## Closing of a V-groove under a slot mask

A long slot of width $W$ in a mask on (100) silicon is aligned with a $\langle 110\rangle$ direction. The following premises hold throughout.

- The mask is flat, rigid and not etched, and the etchant reaches all silicon exposed beneath it.
- The groove is bounded by a (100) floor and by {111} side walls that face upward. No other facet appears.
- Each facet recedes along its own normal at a constant rate: $R_{100}>0$ for the floor and $R_{111}\ge 0$ for the walls.
- The slot is long enough for its ends to be ignored, so the problem is one of plane cross-sections.

The coordinate $x$ runs across the slot, with the mask edges at $x=\pm W/2$. The depth $z$ is counted downward from the underside of the mask. Etching starts at $t=0$ from a flat surface at $z=0$. The rate ratio is $\rho=R_{111}/R_{100}$.

### Problem 1. Orientation of the walls

The slot runs along $[01\bar1]$ and the outward surface normal is $[100]$. Find the {111} walls that contain the slot direction and face upward, their angle $\theta$ to the surface, and the components of their unit normals in the $(x,z)$ plane.

**Solution.** A {111} plane has a normal $[hkl]$ with $h,k,l=\pm1$. It contains the slot direction if

$$[hkl]\cdot[01\bar1]=k-l=0 .$$

It faces upward if its component along $[100]$ is positive, so $h=1$. Two normals remain, $[111]$ and $[1\bar1\bar1]$, one for each wall.

The angle between two planes equals the angle between their normals:

$$\cos\theta=\frac{[100]\cdot[111]}{\sqrt3}=\frac1{\sqrt3},\qquad \sin\theta=\sqrt{\tfrac23},\qquad \tan\theta=\sqrt2 .$$

This gives $\theta$ = 54.74°.

Take the $x$ axis along $[011]$ and the $z$ axis along $[\bar100]$. The left wall has its silicon on the side of negative $x$, so its normal, which points into the etchant, has a positive $x$ component. The two unit normals are

$$\mathbf n_L=\left(\sqrt{\tfrac23},\,-\tfrac1{\sqrt3}\right),\qquad \mathbf n_R=\left(-\sqrt{\tfrac23},\,-\tfrac1{\sqrt3}\right).$$

The negative $z$ components express that both walls face upward.

### Problem 2. Motion of the walls and undercut of the mask

Find the equations of both walls at time $t$. How far has each wall moved under the mask at $z=0$?

**Solution.** The left wall starts at the mask edge $(-W/2,0)$. It recedes into the silicon, against its outward normal, by the distance $R_{111}t$. Its points therefore satisfy

$$\sqrt{\tfrac23}\left(x+\tfrac W2\right)-\tfrac1{\sqrt3}\,z=-R_{111}t .$$

Solving for $x$ gives

$$x_L(z,t)=-\frac W2-\sqrt{\tfrac32}\,R_{111}t+\frac{z}{\sqrt2}.$$

By mirror symmetry the right wall is $x_R=-x_L$. At $z=0$ each wall lies outside its mask edge by the undercut

$$u(t)=\frac{R_{111}t}{\sin\theta}=\sqrt{\tfrac32}\,R_{111}t .$$

The undercut exceeds the normal displacement $R_{111}t$ because a horizontal line crosses the inclined wall obliquely. The top width of the groove, measured directly beneath the mask, is

$$W_{\rm top}(t)=W+2u(t)=W+\sqrt6\,R_{111}t .$$

### Problem 3. Width of the floor

Find the width $w(t)$ of the floor. Under what condition does the floor shrink?

**Solution.** The floor lies at $z=R_{100}t$. Its left end is the point where it meets the left wall:

$$x_L(R_{100}t,t)=-\frac W2-\sqrt{\tfrac32}\,R_{111}t+\frac{R_{100}t}{\sqrt2}.$$

The floor is symmetric about $x=0$, so its width is minus twice this value:

$$w(t)=W-\sqrt2\left(R_{100}-\sqrt3\,R_{111}\right)t .$$

Two motions compete. Deepening carries the floor into a narrower part of the groove, which removes width at the rate $\sqrt2\,R_{100}$. Recession of the walls restores width at the rate $\sqrt6\,R_{111}$. The floor shrinks if

$$R_{100}>\sqrt3\,R_{111},\qquad\text{that is,}\qquad \rho<\frac1{\sqrt3}.$$

At equality the floor keeps the width $W$ while it descends. For a larger $\rho$ it widens. In neither of these cases does the groove close.

### Problem 4. Closing time and closing depth

Let $\rho<1/\sqrt3$. Find the time $t^*$ at which the floor disappears and the depth $d^*$ at that moment. Find also the limit of $d^*$ for $\rho\to0$ and the top width at closing.

**Solution.** Setting $w(t^*)=0$ gives

$$\boxed{\,t^*=\frac{W}{\sqrt2\left(R_{100}-\sqrt3\,R_{111}\right)}\,}$$

Until this moment the floor has descended at the rate $R_{100}$, so

$$\boxed{\,d^*=R_{100}t^*=\frac{W}{\sqrt2}\,\frac{1}{1-\sqrt3\,\rho}\,}$$

For $\rho\to0$ the depth tends to $W/\sqrt2$. This is the depth of a triangle with base $W$ and base angles $\theta$, since $(W/2)\tan\theta=W/\sqrt2$.

For $\rho>0$ the groove closes at a greater depth. Relative to the limiting depth the excess is

$$\frac{d^*}{W/\sqrt2}-1=\frac{\sqrt3\,\rho}{1-\sqrt3\,\rho}.$$

The angles of the closed triangle are still fixed by the crystal planes, so its base must have grown in the same proportion as its depth:

$$W_{\rm top}(t^*)=\sqrt2\,d^*=\frac{W}{1-\sqrt3\,\rho}.$$

The undercut thus accounts for the whole excess depth.

### Problem 5. Depth after closing

Etching continues beyond $t^*$. Find the depth of the groove for all $t\ge0$, and decide in what sense the process terminates itself.

**Solution.** After closing, the lowest point is the line where the two walls meet. By symmetry it lies at $x=0$. Setting $x_L(z_V,t)=0$ yields

$$z_V(t)=\frac{W}{\sqrt2}+\sqrt3\,R_{111}t .$$

The floor is present as long as it lies above this intersection. The condition $R_{100}t<z_V(t)$ is equivalent to $t<t^*$, so the depth at any time is

$$d(t)=\min\left(R_{100}t,\;\frac W{\sqrt2}+\sqrt3\,R_{111}t\right).$$

The two branches meet at $t^*$, and the depth is continuous there. Its rate of increase drops from $R_{100}$ to $\sqrt3\,R_{111}$, hence by the factor $\sqrt3\,\rho<1$.

What terminates at $t^*$ is the etching of the (100) floor. The depth itself stops increasing if $R_{111}=0$. For $R_{111}>0$ the closed groove keeps its angles and grows slowly in both width and depth.

The second branch does not contain $R_{100}$. Once a groove has closed, its depth depends on the slot width, the wall rate and the total etching time. The floor rate determines when the groove closes, but it leaves no trace in the later depth.

### Problem 6. A balance of removed silicon

Find the cross-sectional area $A^*$ removed up to closing by adding the areas swept by the moving facets. Compare it with the area of the final triangle.

**Solution.** At time $t<t^*$ the floor has the width $w(t)$ and sweeps area at the rate $R_{100}w(t)$. Each wall extends from $z=0$ to $z=R_{100}t$ at the inclination $\theta$, so its length is

$$\ell(t)=\frac{R_{100}t}{\sin\theta}=\sqrt{\tfrac32}\,R_{100}t .$$

The two walls together sweep area at the rate $2R_{111}\ell=\sqrt6\,R_{111}R_{100}t$. Therefore

$$A^*=\int_0^{t^*}\left[R_{100}w(t)+\sqrt6\,R_{111}R_{100}t\right]dt .$$

The floor width falls linearly from $W$ to zero, so its integral is $Wt^*/2$. This gives

$$A^*=\frac{R_{100}t^*}{2}\left(W+\sqrt6\,R_{111}t^*\right)=\frac12\,d^*\,W_{\rm top}(t^*).$$

This is the area of a triangle with base $W_{\rm top}(t^*)$ and height $d^*$. With $W_{\rm top}(t^*)=\sqrt2\,d^*$ it becomes

$$A^*=\frac{(d^*)^2}{\sqrt2}.$$

The facet rates and the final shape thus give the same removed area.

### Problem 7. A groove of micrometre width in TMAH

A slot of width 2 µm is etched in a TMAH solution. For this model etch the rates are assumed to be $R_{100}$ = 10 nm/s and $R_{111}$ = 0.3 nm/s.

(a) Find the closing time, the closing depth, the undercut and the removed area.

(b) A process engineer neglects $R_{111}$ and stops the etch at $t_0=W/(\sqrt2R_{100})$. What floor width remains?

(c) The etch is instead continued for 60 s beyond $t^*$. At one place on the wafer $R_{100}$ is assumed to be lower by 5 %, with $R_{111}$ unchanged. Does the groove close there, and how do the final depths compare?

(d) The top width at the moment of closing, rather than the mask opening, is to be 2 µm. Which slot width is needed, and when does this groove close?

**Solution.**

(a) The rate ratio is $\rho$ = 0.0300, which is below the bound $1/\sqrt3$ = 0.577, so the groove closes. The formulas of Problems 2, 4 and 6 give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Closing time | $t^*=W/[\sqrt2(R_{100}-\sqrt3R_{111})]$ | 149 s |
| Closing depth | $d^*=R_{100}t^*$ | 1.49 µm |
| Limiting depth for $\rho\to0$ | $W/\sqrt2$ | 1.41 µm |
| Undercut on each side | $u=\sqrt{3/2}\,R_{111}t^*$ | 54.8 nm |
| Top width at closing | $W+2u$ | 2.11 µm |
| Removed area | $(d^*)^2/\sqrt2$ | 1.57 µm² |

(b) The early stopping time is $t_0$ = 141 s. Inserting it into the floor width of Problem 3 gives

$$w(t_0)=W-W+\sqrt6\,R_{111}t_0=\sqrt3\,\rho\,W ,$$

which is 104 nm. The groove still has a flat floor. Its depth is $R_{100}t_0=W/\sqrt2$, so a depth measurement alone would agree with the formula for a closed groove at $\rho\to0$.

(c) The total etching time is $t_e$ = 209 s. At the slower place the closing time follows from the same formula with the reduced floor rate and is 157 s. This is shorter than $t_e$, so the groove closes there too.

Both grooves are then on the second branch of Problem 5. Their final depth is

$$d(t_e)=\frac W{\sqrt2}+\sqrt3\,R_{111}t_e ,$$

or 1.52 µm at both places. The continued etch has added 31.2 nm to the closing depth found in (a), and it has removed the effect of the different floor rates.

The plot below shows the depth $d(t)$ around closing for the nominal floor rate and for the rate reduced by 5 %, with $W$ = 2 µm and $R_{111}$ = 0.3 nm/s held fixed. Each curve bends where its groove closes, and once the slower groove has closed too, the curves coincide.

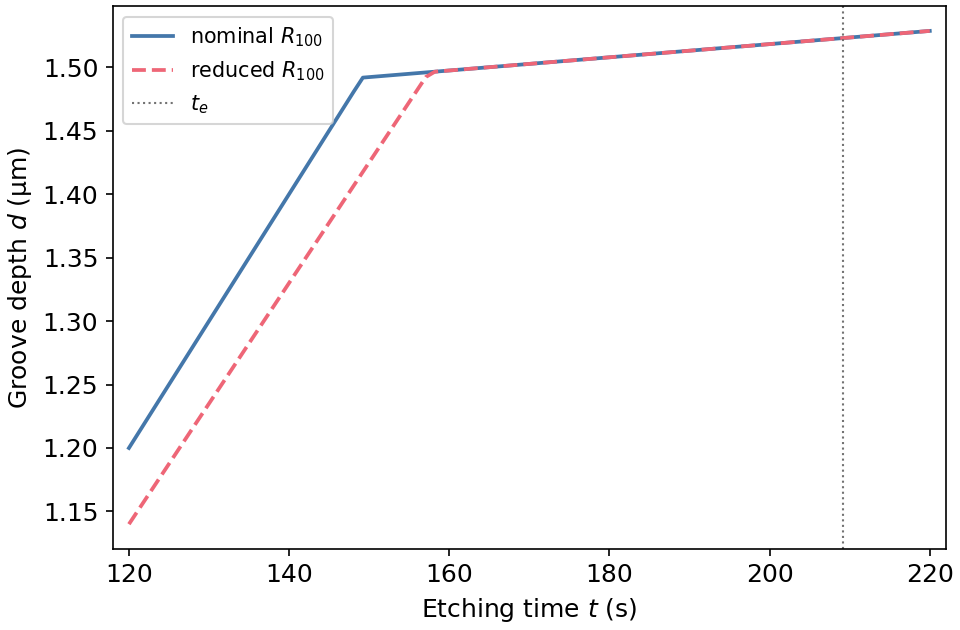

(d) Solving the top width of Problem 4 for the slot width gives

$$W=W_{\rm top}\left(1-\sqrt3\,\rho\right),$$

which is 1.90 µm. Inserting this slot width into the closing time cancels the wall rate:

$$t^*=\frac{W_{\rm top}\left(1-\sqrt3\,\rho\right)}{\sqrt2\,R_{100}\left(1-\sqrt3\,\rho\right)}=\frac{W_{\rm top}}{\sqrt2\,R_{100}} .$$

The groove closes after 141 s at a depth of $W_{\rm top}/\sqrt2$, or 1.41 µm. The time that was too short in (b) is the correct closing time when the specified width is that of the finished groove and the slot is narrowed accordingly.